\appendix
\section{Optimum first segment in a selective-precharge search}

\subsection{Array model and statement of the result}

A pattern-matching content-addressable memory stores words of $n$ bits and compares every word with a search key of $n$ bits. The array considered here is a model in an HfO$_2$ resistive process with $n=512$. Each cell holds one bit in two HfO$_2$ resistors, one in its low-resistance state and the other in its high-resistance state. Each resistor lies in series with an access transistor between the match line and ground. The key bit turns on one of the two transistors. If the stored bit equals the key bit, the selected path contains the high-resistance element; if the bits differ, it contains the low-resistance element.

The match line of a word is cut into a first segment of $k$ cells and a second segment of $n-k$ cells. One search runs as follows.
\begin{enumerate}
\item Both segments start at ground potential, with all access transistors off.
\item The first segment of every word is charged to the supply voltage $V$. The first $k$ key bits are then applied.
\item If at least one of the $k$ cells mismatches, the first segment is discharged and the word is rejected. Its second segment stays at ground.
\item If all $k$ cells match, the first segment stays high and the word survives. Its second segment is charged to $V$, and the remaining $n-k$ key bits are applied.
\item All access transistors are turned off and both segments are reset to ground.
\end{enumerate}

The model takes the high-resistance path as non-conducting during the comparison, and the low-resistance path as conducting enough to discharge a segment fully. Every cell adds the same capacitance $c$ to its segment, and the cut itself adds none. Charging a segment of $j$ cells from ground to $V$ moves the charge $jcV$ out of a supply at constant voltage, so the supply delivers
\begin{equation}
\int V\,i\,dt = V\,(jcV) = j\,cV^2 .
\label{eq:charge}
\end{equation}
The discharge to ground takes nothing from the supply. Energy below means this match-line charging energy, and it is counted in units of $cV^2$ per word and search. In these units a segment of $j$ cells costs $j$ each time it is charged.

For random binary data the mean energy is
\begin{equation}
E(k) = k + (n-k)\,2^{-k},
\label{eq:energy}
\end{equation}
and, with $k$ treated as a continuous variable on $0\le k\le n$, its minimum lies at the one value $k^*$ that satisfies
\begin{equation}
2^{k^*} = 1 + (n-k^*)\ln 2 .
\label{eq:optimum}
\end{equation}
Two derivations follow. The first combines a probability argument with differentiation. The second counts words and bounds the saved energy by a product of two linear factors, without differentiating the energy.

\subsection{First derivation: expectation and stationary point}

\paragraph{Mean energy.}
Let $X_i=1$ if cell $i$ matches the key and $X_i=0$ if it does not. For random binary data the $X_i$ are independent, and each equals 1 with probability $1/2$. The word survives the first comparison when the product $X_1X_2\cdots X_k$ equals 1. The energy of one search in this word is therefore the random variable
\begin{equation}
\varepsilon = k + (n-k)\,X_1X_2\cdots X_k .
\label{eq:random}
\end{equation}
The first term is paid in every search. The second is paid on survival. The expectation of a product of independent variables is the product of their expectations, so
\begin{equation}
\langle X_1X_2\cdots X_k\rangle = \left(\frac12\right)^{k} = 2^{-k}.
\label{eq:survive}
\end{equation}
Taking the expectation of (\ref{eq:random}) gives (\ref{eq:energy}). By linearity of the expectation, an array of $M$ such words has the mean energy $M\,E(k)$. The number of words multiplies the energy and leaves the position of its minimum unchanged.

\paragraph{Stationary point.}
Equation (\ref{eq:energy}) is now used for real $k$. Since $d(2^{-k})/dk=-2^{-k}\ln 2$, the product rule gives
\begin{equation}
E'(k) = 1 - 2^{-k} - (n-k)\,2^{-k}\ln 2
      = 1 - 2^{-k}\left[1+(n-k)\ln 2\right].
\label{eq:first}
\end{equation}
The three terms in the middle expression have separate meanings. Lengthening the first segment adds charge that every word must receive, at the rate 1. It shortens the second segment, which saves charge in the surviving fraction $2^{-k}$. It also lowers the number of survivors, and each word removed from that group saves $n-k$.

Setting $E'(k)=0$ and multiplying by $2^k$ yields
\begin{equation}
2^k = 1+(n-k)\ln 2 ,
\end{equation}
which is (\ref{eq:optimum}).

\paragraph{The stationary point is the global minimum.}
Differentiating (\ref{eq:first}) once more gives
\begin{equation}
E''(k) = 2^{-k}\ln 2\,\left[2+(n-k)\ln 2\right].
\label{eq:second}
\end{equation}
This is positive on the whole interval $0\le k\le n$, so $E'$ increases strictly there. At the ends of the interval,
\begin{equation}
E'(0) = -n\ln 2 < 0, \qquad E'(n) = 1-2^{-n} > 0 .
\end{equation}
Hence $E'$ has exactly one zero in the interval. The energy falls before it and rises after it, which makes the zero the global minimum.

Inserting (\ref{eq:optimum}) into (\ref{eq:energy}) removes the product $(n-k^*)2^{-k^*}$ and leaves
\begin{equation}
E(k^*) = k^* + \frac{1-2^{-k^*}}{\ln 2}.
\label{eq:emin}
\end{equation}
The second term is the mean energy spent on the second segment at the optimum. Because $0<2^{-k^*}<1$, it is smaller than $1/\ln 2$ for every word length.

The change from falling to rising energy at the single zero of $E'$ is plotted for $n=512$, together with the two terms of (\ref{eq:energy}). The mean cost of the second segment drops steeply while that of the first grows linearly, and their sum is lowest at the marked $k^*$. Beyond it the total closes in on the line of the first segment.

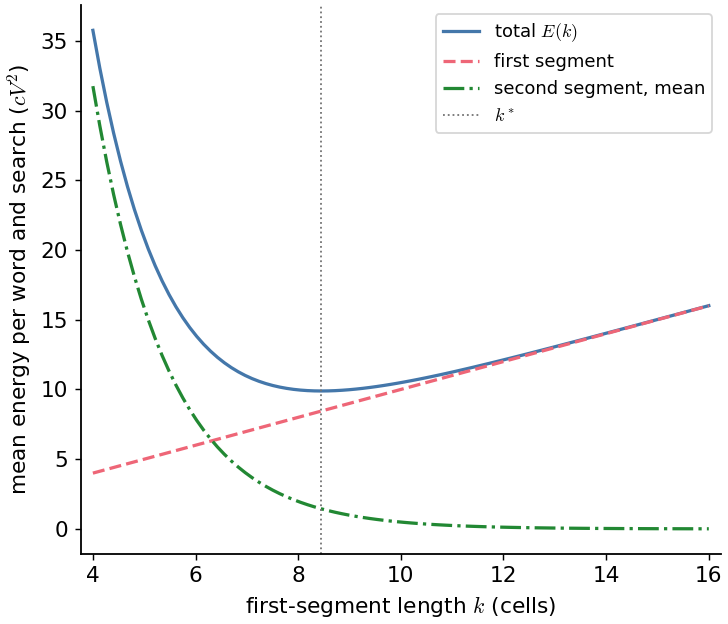

\subsection{Second derivation: counting and a product bound}

\paragraph{Saved energy by counting.}
Fix any search key and list all $2^n$ binary words of length $n$, each once. A listed word agrees with the key in its first $k$ places if those places are copied from the key, while the other $n-k$ places are free. There are $2^{n-k}$ such words. The remaining $2^n-2^{n-k}$ words are rejected by the first comparison.

If both segments of every word were charged in each search, each word would cost $n$. Selective precharge saves $n-k$ in each rejected word and nothing in the others. The saving averaged over the list is
\begin{equation}
S(k) = \frac{(2^n-2^{n-k})(n-k)}{2^n} = (n-k)\left(1-2^{-k}\right).
\label{eq:saving}
\end{equation}
The average energy is $n-S(k)$. Expanding the product gives
\begin{equation}
n-S(k) = n-(n-k)+(n-k)\,2^{-k} = k+(n-k)\,2^{-k},
\end{equation}
which is (\ref{eq:energy}) again. The count came out the same for every key, so an average over keys changes nothing. Minimizing the energy is the same task as maximizing $S$.

\paragraph{A bound with a free parameter.}
Let $k$ now be real with $0\le k\le n$, and let $p$ be a second number in the same interval. The exponential function satisfies $e^x\ge 1+x$ for every real $x$. With $x=-(k-p)\ln 2$ this reads
\begin{equation}
2^{-k} = 2^{-p}\,e^{-(k-p)\ln 2} \ge 2^{-p}\left[1-(k-p)\ln 2\right].
\label{eq:tangent}
\end{equation}
Substituting this into (\ref{eq:saving}), where $n-k$ is not negative, gives
\begin{equation}
S(k) \le (n-k)\left[1-2^{-p}+2^{-p}(k-p)\ln 2\right].
\end{equation}
With the abbreviation
\begin{equation}
b = \frac{2^p-1}{\ln 2}
\label{eq:b}
\end{equation}
the right-hand side becomes a constant times two linear factors:
\begin{equation}
S(k) \le 2^{-p}\ln 2\;(n-k)\,(k-p+b).
\label{eq:product}
\end{equation}
The sum of the two factors is $n-p+b$ and does not depend on $k$. Their difference is $n-2k+p-b$. A product equals the square of half the sum minus the square of half the difference, so
\begin{equation}
S(k) \le 2^{-p}\ln 2\left[\left(\frac{n-p+b}{2}\right)^2-\left(\frac{n-2k+p-b}{2}\right)^2\right].
\label{eq:squares}
\end{equation}

\paragraph{Choice of the parameter.}
Two facts fix $p$. The bound (\ref{eq:squares}) touches $S$ at $k=p$, because (\ref{eq:tangent}) is an equality there. The bound itself is largest where the second square vanishes, at $2k=n+p-b$. If both happen at the same place, the largest value of the bound is a value that $S$ attains. Putting $k=p$ into $2k=n+p-b$ gives the requirement $n-p=b$, or
\begin{equation}
2^p = 1+(n-p)\ln 2 .
\label{eq:p}
\end{equation}

Such a $p$ exists. The function $2^p-1-(n-p)\ln 2$ is continuous, equals $-n\ln 2<0$ at $p=0$, and equals $2^n-1>0$ at $p=n$. It is the sum of two strictly increasing functions, $2^p-1$ and $-(n-p)\ln 2$, so its zero is unique.

\paragraph{Conclusion of the bound.}
For this $p$, the replacement $b=n-p$ turns (\ref{eq:squares}) into
\begin{equation}
S(k) \le 2^{-p}\ln 2\left[(n-p)^2-(k-p)^2\right].
\label{eq:final}
\end{equation}
By (\ref{eq:p}), $2^{-p}(n-p)\ln 2 = 1-2^{-p}$, and the first term on the right is therefore
\begin{equation}
2^{-p}\ln 2\,(n-p)^2 = (n-p)\left(1-2^{-p}\right) = S(p).
\end{equation}
Since $E=n-S$, the inequality can be written for the energy:
\begin{equation}
E(k)-E(p) \ge 2^{-p}\ln 2\,(k-p)^2 .
\label{eq:gap}
\end{equation}
The right-hand side is positive for every $k\ne p$ in the interval. Thus $p$ is the unique global minimum of the energy, $p=k^*$, and (\ref{eq:p}) is the optimum condition (\ref{eq:optimum}).

\subsection{What each route assumes}

Both routes share the array model: equal capacitance per cell, no added capacitance at the cut, a start from ground in every search, and charging of the second segment after survival alone. Both also extend (\ref{eq:energy}) from whole numbers to real $k$. They differ in their statistical premise and in their mathematical tools.

\paragraph{First route.}
The statistical premise concerns matches. The indicators $X_1,\dots,X_n$ of all $n$ cells are independent and have mean $1/2$. Independent, fair stored bits that are also independent of the key satisfy this premise. At a fixed $k$ the mean energy uses the premise for the first $k$ cells, since the other matches do not enter (\ref{eq:random}); locating the minimum over $0\le k\le n$ uses it for all $n$ cells. The mathematical premise is that $E$ is twice differentiable, with the sign of $E''$ securing the global minimum.

This route carries over to a different match probability. If the indicators are independent with mean $q$, where $0<q<1$, the factor $2^{-k}$ in (\ref{eq:survive}) becomes $q^k$. The same differentiation then gives
\begin{equation}
q^{-k} = 1+(n-k)\ln\frac1q ,
\label{eq:q}
\end{equation}
which returns to (\ref{eq:optimum}) for $q=1/2$.

\paragraph{Second route.}
The statistical premise concerns words. The average runs over the complete list of $2^n$ words with equal weight, for a key that may be chosen freely. No independence of events is invoked, because the survivors are counted. For a word drawn at random, the list average is its expected energy if all $2^n$ words are equally likely. The mathematical premises are the inequality $e^x\ge 1+x$, the identity for a product in terms of sum and difference, and the intermediate value theorem for a continuous function. The derivative of $E$ is not used.

Equal weight of all words implies independent, fair stored bits, so the premise of the second route implies that of the first for any fixed key. 

\subsection{Evaluation for the 512-bit word}

\paragraph{Closed form.}
Let $y=2^{k^*}$, so that $k^*\ln 2=\ln y$. Condition (\ref{eq:optimum}) becomes $y+\ln y=1+n\ln 2$, and exponentiation gives $y\,e^y=e\,2^n$. The positive solution is the principal branch $W_0$ of the Lambert function, defined by $W_0(z)\,e^{W_0(z)}=z$. Therefore
\begin{equation}
k^* = \log_2 W_0\!\left(e\,2^n\right).
\label{eq:lambert}
\end{equation}
For $n=512$ this gives $k^*=8.451$. The surviving fraction is $2^{-k^*}=0.286\,\%$, and (\ref{eq:emin}) gives $E(k^*)=9.890$.

\paragraph{Bracketing by hand.}
Because $k^*>0$, replacing $k^*$ by zero on the right of (\ref{eq:optimum}) gives an upper bound $k_0$. Inserting this upper bound on the right gives a lower bound $k_1$:
\begin{equation}
k_0=\log_2(1+n\ln 2), \qquad k_1=\log_2\left[1+(n-k_0)\ln 2\right].
\end{equation}
The values are $k_0=8.475$ and $k_1=8.451$, with $k_1<k^*<k_0$.

\paragraph{Whole-number segment.}
A segment contains a whole number of cells. One more cell in the first segment changes the energy by
\begin{equation}
E(k+1)-E(k) = 1-(n-k+1)\,2^{-(k+1)} .
\label{eq:step}
\end{equation}
This step grows with $k$, so the best whole number is the first $k$ at which it is no longer negative, that is, the smallest $k$ with
\begin{equation}
2^{k+1}\ge n-k+1 .
\label{eq:integer}
\end{equation}
For $n=512$ the smallest such number is $k=8$. The neighbouring energies follow from (\ref{eq:energy}), in units of $cV^2$ per word and search:

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & first segment & second segment, mean & $E(k)$ \\
\hline
7 & 7 & 3.945 & 10.945 \\
8 & 8 & 1.969 & 9.969 \\
9 & 9 & 0.982 & 9.982 \\
10 & 10 & 0.490 & 10.490 \\
\hline
\end{tabular}
\end{center}

Rounding to the best whole number raises the energy above the continuous minimum by 0.80\,\%.

\paragraph{Energy in the model array.}
With an assumed match-line capacitance of $c=0.2$ fF per cell and an assumed supply of $V=0.8$ V, charging all 512 cells of a word costs 65.5 fJ per search. With a first segment of 8 cells the mean cost is 1.28 fJ. The ratio of the two energies is $n/E(k)=51.4$. It does not depend on the assumed capacitance and voltage, because $cV^2$ cancels.